# The London formula for three electrons and the collinear H + H₂ barrier

**Problem.** Three electrons occupy three orbitals, one on each of three atoms. With overlap neglected, find the energies of all spin states from the representations of the permutation group $S_3$. Show that the two doublets meet in a cone. Then compute the barrier to collinear H + H₂ exchange for a model with assumed pair energies.

## 1. Premises and notation

**(i)** The nuclei are clamped. The Hamiltonian $H$ is real, does not act on spin and is symmetric in the three electrons. It is a sum of one-electron terms, two-electron terms and the nuclear repulsion.

**(ii)** Atom $i$ carries one real, normalised orbital $\phi_i$, and each orbital holds one electron. The energies are the stationary values of $\langle H\rangle$ among the antisymmetric states of this configuration.

A permutation $P$ acts on the electron positions through a unitary operator $P^{\rm r}$ and on the spins through a unitary operator $P^{\rm s}$. Define

$$\Phi=\phi_1(\mathbf r_1)\,\phi_2(\mathbf r_2)\,\phi_3(\mathbf r_3),\qquad n_P=\langle\Phi|P^{\rm r}\Phi\rangle,\qquad h_P=\langle\Phi|H|P^{\rm r}\Phi\rangle .$$

**(iii)** Overlap is neglected in this sense: $n_P=0$ for every $P$ other than the identity $e$, and $h_P=0$ for the two three-cycles. The four remaining elements are kept as real parameters of either sign. They are the Coulomb integral $Q=h_e$ and the exchange integrals $J_{ij}=h_{(ij)}$ of the three transpositions.

Every quantity dropped in (iii) contains an overlap. For a transposition $n_{(ij)}=\langle\phi_i|\phi_j\rangle^2$, and for a three-cycle $n_P$ is the product of the three overlaps. A three-cycle moves all three electrons to other orbitals, while each term of $H$ acts on at most two, so the remaining electron contributes an overlap factor to each term of $h_P$. Thus (iii) is an identity for orthonormal orbitals, and for other orbitals it is the premise that defines the model.

Spins are measured in units of $\hbar$.

## 2. Reduction to an operator on the spins

The antisymmetriser is

$$\mathcal A=\frac16\sum_{P}\operatorname{sgn}(P)\,P^{\rm r}P^{\rm s}.$$

It is Hermitian, because $P$ and $P^{-1}$ have the same sign. It obeys $\mathcal A^2=\mathcal A$, because multiplication by a fixed element permutes the group. By (i) it commutes with $H$.

Every state allowed by (ii) has the form $\Psi[\Theta]=\sqrt6\,\mathcal A\,\Phi\Theta$, where $\Theta$ lies in the eight-dimensional space of three spins. Moving one antisymmetriser across $H$ and absorbing it in the other gives

$$\langle\Psi[\Theta']|H|\Psi[\Theta]\rangle=6\langle\Phi\Theta'|H\mathcal A|\Phi\Theta\rangle=\sum_P\operatorname{sgn}(P)\,h_P\,\langle\Theta'|P^{\rm s}\Theta\rangle. \tag{1}$$

The last step factorises because $H$ does not act on spin. With $H$ replaced by the unit operator, $n_P$ replaces $h_P$, and (iii) gives $\langle\Psi[\Theta']|\Psi[\Theta]\rangle=\langle\Theta'|\Theta\rangle$. Orthonormal spin functions therefore give orthonormal states, and the energies are the eigenvalues of the spin operator in (1). Transpositions have sign $-1$ and the three-cycles drop out, so this operator is

$$H_{\rm eff}=Q-J_{12}P_{12}-J_{23}P_{23}-J_{13}P_{13}. \tag{2}$$

From here on $P_{ij}$ is the operator that exchanges spins $i$ and $j$.

The same steps for two electrons give $Q-JP_{12}$. The singlet is antisymmetric in the spins and the triplet is symmetric, so

$$E_{\rm singlet}=Q+J,\qquad E_{\rm triplet}=Q-J. \tag{3}$$

This fixes the sign convention: a negative $J$ puts the singlet below the triplet.

## 3. Decomposition of the spin space

A permutation maps each product of up and down spins to another such product, so its trace counts the products that it leaves unchanged. A product is unchanged when the spins within each cycle are equal. The character is therefore 2 raised to the number of cycles. The table lists it below the irreducible characters of $S_3$.

| Representation | $e$ | three transpositions | two three-cycles |
|---|---|---|---|
| $[3]$ | 1 | 1 | 1 |
| $[2,1]$ | 2 | 0 | −1 |
| $[1^3]$ | 1 | −1 | 1 |
| spin space | 8 | 4 | 2 |

The orthogonality of characters gives the multiplicities

$$m_{[3]}=\frac{8+12+4}{6}=4,\qquad m_{[2,1]}=\frac{16+0-4}{6}=2,\qquad m_{[1^3]}=\frac{8-12+4}{6}=0 .$$

To attach a total spin to each part, note that $\mathbf s_i\cdot\mathbf s_j$ equals $\tfrac14$ on a triplet pair and $-\tfrac34$ on a singlet pair. Hence $P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j$, which is Dirac's identity, and

$$\mathbf S^2=\frac94+2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\frac34+P_{12}+P_{23}+P_{13}. \tag{4}$$

The sum of the transpositions is a class sum and commutes with the whole group. By Schur's lemma it is a number on each irreducible representation, equal to three times the character of a transposition divided by the dimension. That number is 3 on $[3]$ and 0 on $[2,1]$. Equation (4) then gives $\mathbf S^2=\tfrac{15}{4}$ and $\tfrac34$, that is $S=\tfrac32$ and $S=\tfrac12$. Under spin rotations and permutations together,

$$(\mathbb C^2)^{\otimes3}=\big(S=\tfrac32\big)\otimes[3]\ \oplus\ \big(S=\tfrac12\big)\otimes[2,1].$$

There is one quartet, and there are two doublets. Permutations commute with every component of $\mathbf S$, so $H_{\rm eff}$ does not mix different $S$ or different projections $M$, and its eigenvalues do not depend on $M$.

In (1) each spin matrix is multiplied by $\operatorname{sgn}(P)$, which turns the spin representation into its conjugate, the representation of the spatial function. By the character table the quartet has spatial symmetry $[1^3]$ and the doublets have spatial symmetry $[2,1]$. A spatial function of symmetry $[3]$ would need the spin representation $[1^3]$, which does not occur.

**Quartet.** On $[3]$ every $P_{ij}$ equals 1, so (2) gives

$$E_{3/2}=Q-J_{12}-J_{23}-J_{13}. \tag{5}$$

## 4. The $[2,1]$ block

Take $M=\tfrac12$, with the basis

$$u_1=|\downarrow\uparrow\uparrow\rangle,\qquad u_2=|\uparrow\downarrow\uparrow\rangle,\qquad u_3=|\uparrow\uparrow\downarrow\rangle .$$

The operator $P_{ij}$ exchanges $u_i$ and $u_j$ and leaves the third vector unchanged. The symmetric sum $u_1+u_2+u_3$ belongs to the quartet. Its orthogonal complement is the doublet space, with the orthonormal basis

$$\Theta_1=\frac{u_2-u_1}{\sqrt2},\qquad \Theta_2=\frac{2u_3-u_1-u_2}{\sqrt6}.$$

Spins 1 and 2 form a singlet in $\Theta_1$ and a triplet in $\Theta_2$, so $P_{12}\Theta_1=-\Theta_1$ and $P_{12}\Theta_2=\Theta_2$. The other two transpositions give

$$P_{23}\Theta_1=\frac{u_3-u_1}{\sqrt2}=\frac12\Theta_1+\frac{\sqrt3}{2}\Theta_2,\qquad P_{13}\Theta_1=\frac{u_2-u_3}{\sqrt2}=\frac12\Theta_1-\frac{\sqrt3}{2}\Theta_2 .$$

These fix the first column of each matrix. The second column follows because a transposition is Hermitian and has zero trace in $[2,1]$:

$$P_{12}=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\quad P_{23}=\frac12\begin{pmatrix}1&\sqrt3\\ \sqrt3&-1\end{pmatrix},\quad P_{13}=\frac12\begin{pmatrix}1&-\sqrt3\\-\sqrt3&-1\end{pmatrix}.$$

The three matrices add to zero, as the class sum requires. Inserting them in (2) gives the doublet block

$$H_{[2,1]}=\begin{pmatrix}Q+x&y\\y&Q-x\end{pmatrix},\qquad x=J_{12}-\frac{J_{23}+J_{13}}{2},\qquad y=\frac{\sqrt3}{2}\,(J_{13}-J_{23}). \tag{6}$$

## 5. The London formula

The secular equation of (6) is $(E-Q)^2=x^2+y^2$. Write $\Delta=\sqrt{x^2+y^2}$ and expand:

$$\begin{aligned}\Delta^2&=J_{12}^2-J_{12}(J_{23}+J_{13})+\tfrac14(J_{23}+J_{13})^2+\tfrac34(J_{13}-J_{23})^2\\&=J_{12}^2+J_{23}^2+J_{13}^2-J_{12}J_{23}-J_{23}J_{13}-J_{13}J_{12}.\end{aligned}$$

In the sum of the three squared differences of the $J_{ij}$, each square occurs twice and each product occurs with coefficient $-2$. That sum is therefore $2\Delta^2$, and the doublet energies are

$$\boxed{E_\pm=Q\pm\sqrt{\tfrac12\left[(J_{12}-J_{23})^2+(J_{23}-J_{13})^2+(J_{13}-J_{12})^2\right]}} \tag{7}$$

Equations (5) and (7) give all eight states under premises (i) to (iii). The formula is symmetric in the three exchange integrals, so the choice of the pair coupled first in Section 4 has no effect on the energies.

**Check by the trace.** The eight eigenvalues add to $4E_{3/2}+2E_++2E_-=8Q-4(J_{12}+J_{23}+J_{13})$. The trace of (2), taken with the characters 8 and 4, is the same.

**Check by removing atom 3.** For $J_{23}=J_{13}=0$ the block (6) is diagonal. The doublet $\Theta_1$ has the singlet energy $Q+J_{12}$, while the doublet $\Theta_2$ and the quartet share the triplet energy $Q-J_{12}$. This agrees with (3).

## 6. The conical intersection

The doublet gap is $2\Delta$. It vanishes when both $x$ and $y$ vanish. The condition $y=0$ means $J_{13}=J_{23}$, and $x=0$ then means that $J_{12}$ has the same value. Degeneracy is therefore equivalent to

$$J_{12}=J_{23}=J_{13},$$

which amounts to two independent conditions. Put $x=\Delta\cos\theta$ and $y=\Delta\sin\theta$. Then

$$H_{[2,1]}-Q=\Delta\begin{pmatrix}\cos\theta&\sin\theta\\ \sin\theta&-\cos\theta\end{pmatrix},\qquad E_\pm-Q=\pm\sqrt{x^2+y^2}.$$

Over the $(x,y)$ plane the two sheets $E_\pm-Q$ form a circular double cone with its apex at the origin. The gap grows linearly with the distance from the apex in every direction.

Multiplying out with the angle-difference formulas shows that the lower eigenvector is

$$\Theta_-=-\sin\frac\theta2\;\Theta_1+\cos\frac\theta2\;\Theta_2 .$$

When $\theta$ increases by $2\pi$, this real eigenvector, followed continuously, returns with the opposite sign.

## 7. The energy surface of three identical atoms

To turn (7) into a function of the internuclear distances $r_{ij}$, add one premise.

**(iv)** The parameters are built from pair functions, $Q=q(r_{12})+q(r_{23})+q(r_{13})$ and $J_{ij}=J(r_{ij})$. These functions are fixed through (3) by the singlet and triplet curves $V_{\rm s}$ and $V_{\rm t}$ of an isolated pair:

$$q=\tfrac12(V_{\rm s}+V_{\rm t}),\qquad J=\tfrac12(V_{\rm s}-V_{\rm t}). \tag{8}$$

Both curves are smooth and vanish at infinite distance, so the zero of energy is three separated atoms.

**Equilateral geometries.** Here the three exchange integrals are equal, and the doublets are degenerate at the energy $3q(r)$. For $r_{ij}=r+\delta_{ij}$, to first order in the displacements,

$$x=J'(r)\left[\delta_{12}-\tfrac12(\delta_{23}+\delta_{13})\right],\qquad y=\tfrac{\sqrt3}{2}\,J'(r)\,(\delta_{13}-\delta_{23}).$$

Where $J'(r)\neq0$, these are two independent linear functions of the displacements. The intersection is then conical in the nuclear coordinates as well, and the equilateral triangles form its seam.

**Symmetric geometries.** Let atom 2 be the middle atom, with $r_{12}=r_{23}=r$. On the doublets $P_{12}+P_{23}=-P_{13}$, so (2) becomes

$$H_{[2,1]}=Q+\left[J(r)-J(r_{13})\right]P_{13}.$$

The eigenstates have $P_{13}=+1$ or $-1$, that is, total spin 1 or 0 for the two outer electrons. Labelling the energies by this spin and using (8),

$$E_1=\tfrac32V_{\rm s}(r)+\tfrac12V_{\rm t}(r)+V_{\rm t}(r_{13}),\qquad E_0=\tfrac12V_{\rm s}(r)+\tfrac32V_{\rm t}(r)+V_{\rm s}(r_{13}). \tag{9}$$

The smaller of the two is $E_-$.

## 8. Illustration: the collinear H + H₂ barrier

### Model

**(v)** The singlet curve is a Morse function, and the triplet curve is a repulsive function of the same range:

$$V_{\rm s}=D\,(z^2-2z),\qquad V_{\rm t}=\kappa D\,(z^2+2z),\qquad z=e^{-a(r-r_e)} .$$

The assumed parameters are $D$ = 4.7 eV, $r_e$ = 0.75 Å, $a$ = 2.0 Å⁻¹ and $\kappa$ = 0.4. All numbers below belong to this model of three hydrogen atoms. By (8),

$$q=\tfrac D2\left[(1+\kappa)z^2-2(1-\kappa)z\right],\qquad J=\tfrac D2\left[(1-\kappa)z^2-2(1+\kappa)z\right].$$

For the reactants, atom 3 is far away and $r_{12}=r_e$, so that $z=1$. There $J=-\tfrac D2(1+3\kappa)$ is negative, and the lower doublet has the singlet energy $V_{\rm s}(r_e)=-D$.

### The symmetric stationary point

On a collinear path from reactants to products, $r_{12}-r_{23}$ changes sign. Every such path therefore crosses the line $r_{12}=r_{23}=r$, $r_{13}=2r$. With $w=e^{-ar_e}$, the Morse variable of the outer pair on this line is $wz^2$, and (9) becomes

$$\frac{E_1}{D}=\frac{3+\kappa}{2}z^2-(3-\kappa)z+\kappa\,(w^2z^4+2wz^2), \tag{10}$$

$$\frac{E_0}{D}=\left(\frac{1+3\kappa}{2}-2w\right)z^2+(3\kappa-1)z+w^2z^4 .$$

The assumed parameters give $w$ = 0.223, and all three coefficients of $E_0$ are positive. Thus $E_0$ is positive along the whole line. The function $E_1$ is convex in $z$ and starts from zero with negative slope, so its minimum is negative. This minimum is the lowest point of $E_-$ on the line. Setting $dE_1/dz=0$ gives

$$4\kappa w^2z^3+(3+\kappa+4\kappa w)\,z-(3-\kappa)=0. \tag{11}$$

The left side increases with $z$, is negative at $z=0$ and equals $2\kappa(1+2w+2w^2)>0$ at $z=1$. There is one root, and it lies between 0 and 1, so the two bonds are longer than $r_e$. The root is $z^\ddagger$ = 0.6852, and the bond length $r^\ddagger=r_e-a^{-1}\ln z^\ddagger$ is 0.939 Å.

| Pair | Distance (Å) | $q$ (eV) | $J$ (eV) |
|---|---|---|---|
| 1–2 and 2–3 | 0.939 | -0.388 | -3.847 |
| 1–3 | 1.878 | -0.259 | -0.674 |

These entries give $Q$ = -1.034 eV and $\Delta^\ddagger=J(2r^\ddagger)-J(r^\ddagger)$ = 3.173 eV. By (7) the doublets lie at $E_-^\ddagger$ = -4.207 eV and $E_+^\ddagger$ = 2.138 eV. By (5) the quartet lies at 7.333 eV.

### Proof that the point is a saddle

Put $r_{12}=r+\xi$ and $r_{23}=r-\xi$, and let $\gamma$ be the angle by which the chain is bent away from a straight line. The energy is even in $\xi$ and in $\gamma$. Its first derivatives in these coordinates and all mixed second derivatives therefore vanish at $\xi=\gamma=0$, and three curvatures decide the nature of the point. In the following formulas $z=z^\ddagger$ and $r=r^\ddagger$.

**Symmetric stretch.** Since $dz/dr=-az$ and $dE_1/dz=0$, equation (10) gives

$$k_r=\frac{\partial^2E_-}{\partial r^2}=Da^2z^2\left(3+\kappa+4\kappa w+12\kappa w^2z^2\right).$$

**Antisymmetric stretch.** The distance $r_{13}=2r$ stays fixed. By the symmetry of (7) in the three pairs,

$$\Delta^2=\left[J_{13}-\tfrac12(J_{12}+J_{23})\right]^2+\tfrac34(J_{12}-J_{23})^2 .$$

To second order in $\xi$, the first bracket is $\Delta^\ddagger-\tfrac12J''\xi^2$ and $J_{12}-J_{23}=2J'\xi$, with the derivatives taken at $r$. Expanding the square root,

$$\Delta=\Delta^\ddagger-\tfrac12J''\xi^2+\frac{3J'^2}{2\Delta^\ddagger}\,\xi^2+O(\xi^4).$$

To the same order $Q$ changes by $q''\xi^2$. Hence

$$k_\xi=\frac{\partial^2E_-}{\partial\xi^2}=2q''+J''-\frac{3J'^2}{\Delta^\ddagger},$$

where

$$2q''+J''=Da^2\left[2(3+\kappa)z^2-(3-\kappa)z\right],\qquad J'=Daz\left[1+\kappa-(1-\kappa)z\right].$$

The negative term in $k_\xi$ comes from $J_{12}-J_{23}$, which mixes the two doublets and lowers the lower one.

**Bend.** At $\xi=0$ the outer distance is $r_{13}=2r\cos(\gamma/2)=2r-\tfrac14r\gamma^2+O(\gamma^4)$. In $E_1$ this changes the term $V_{\rm t}(r_{13})$, so

$$k_\gamma=\frac{\partial^2E_-}{\partial\gamma^2}=-\tfrac12\,r\,V_{\rm t}'(2r)=\kappa Dar\,wz^2\,(1+wz^2).$$

The values are $k_r$ = 34.2 eV/Å², $k_\xi$ = −11.8 eV/Å² and $k_\gamma$ = 0.409 eV/rad². The point is a minimum along the symmetric stretch and the bend. It is a maximum along the antisymmetric stretch, which exchanges the bonds, and so it is a saddle point of the lower doublet.

### Result

The barrier is defined as the height of this saddle above the reactants on the clamped-nuclei surface, $E_{\rm b}=E_-^\ddagger+D$. Since the saddle is the lowest point of the symmetric line, every collinear exchange path rises at least this high. For the model, the London formula gives a linear, symmetric transition state with bonds of 0.939 Å and a collinear H + H₂ barrier of

$E_{\rm b}$ = **0.493 eV**,

which is 10.5 % of the assumed bond energy $D$.

How far above the collinear saddle does the conical intersection lie? The plot shows the doublet energies (7) as the chain is bent with both bonds held at $r^\ddagger$ = 0.939 Å: the lower doublet starts at the saddle, 0.493 eV above the reactants, and rises while the upper one falls. They meet in a section through the cone at $\gamma=2\pi/3$, the equilateral triangle, 3.04 eV above the saddle.

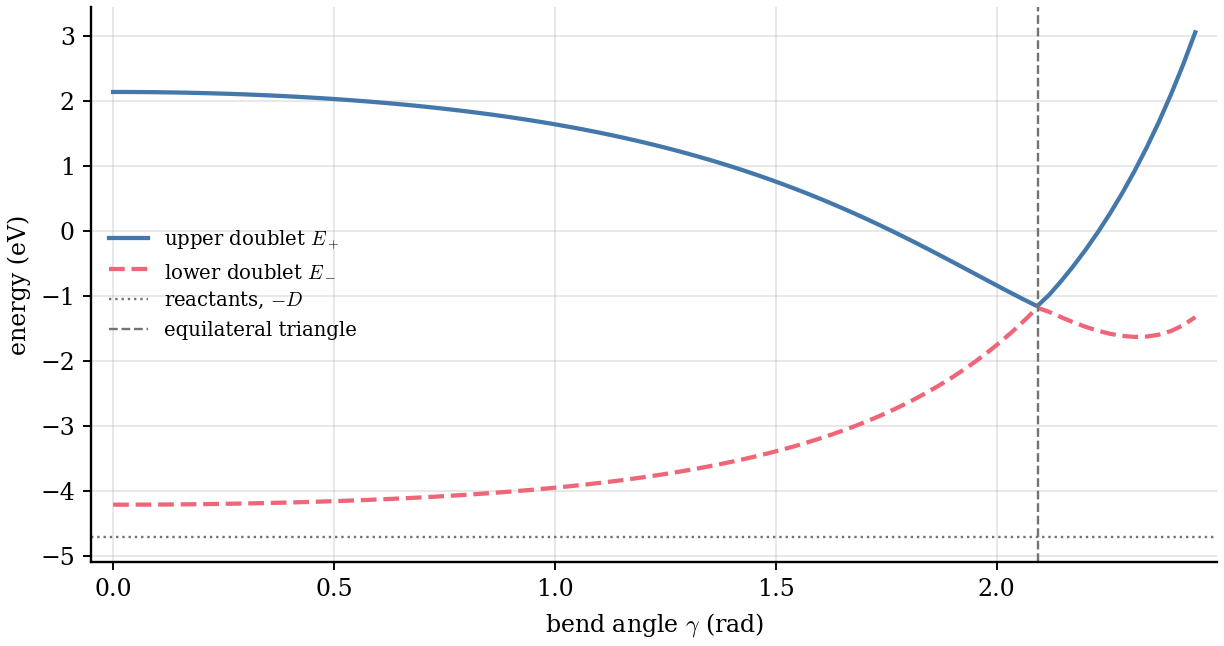

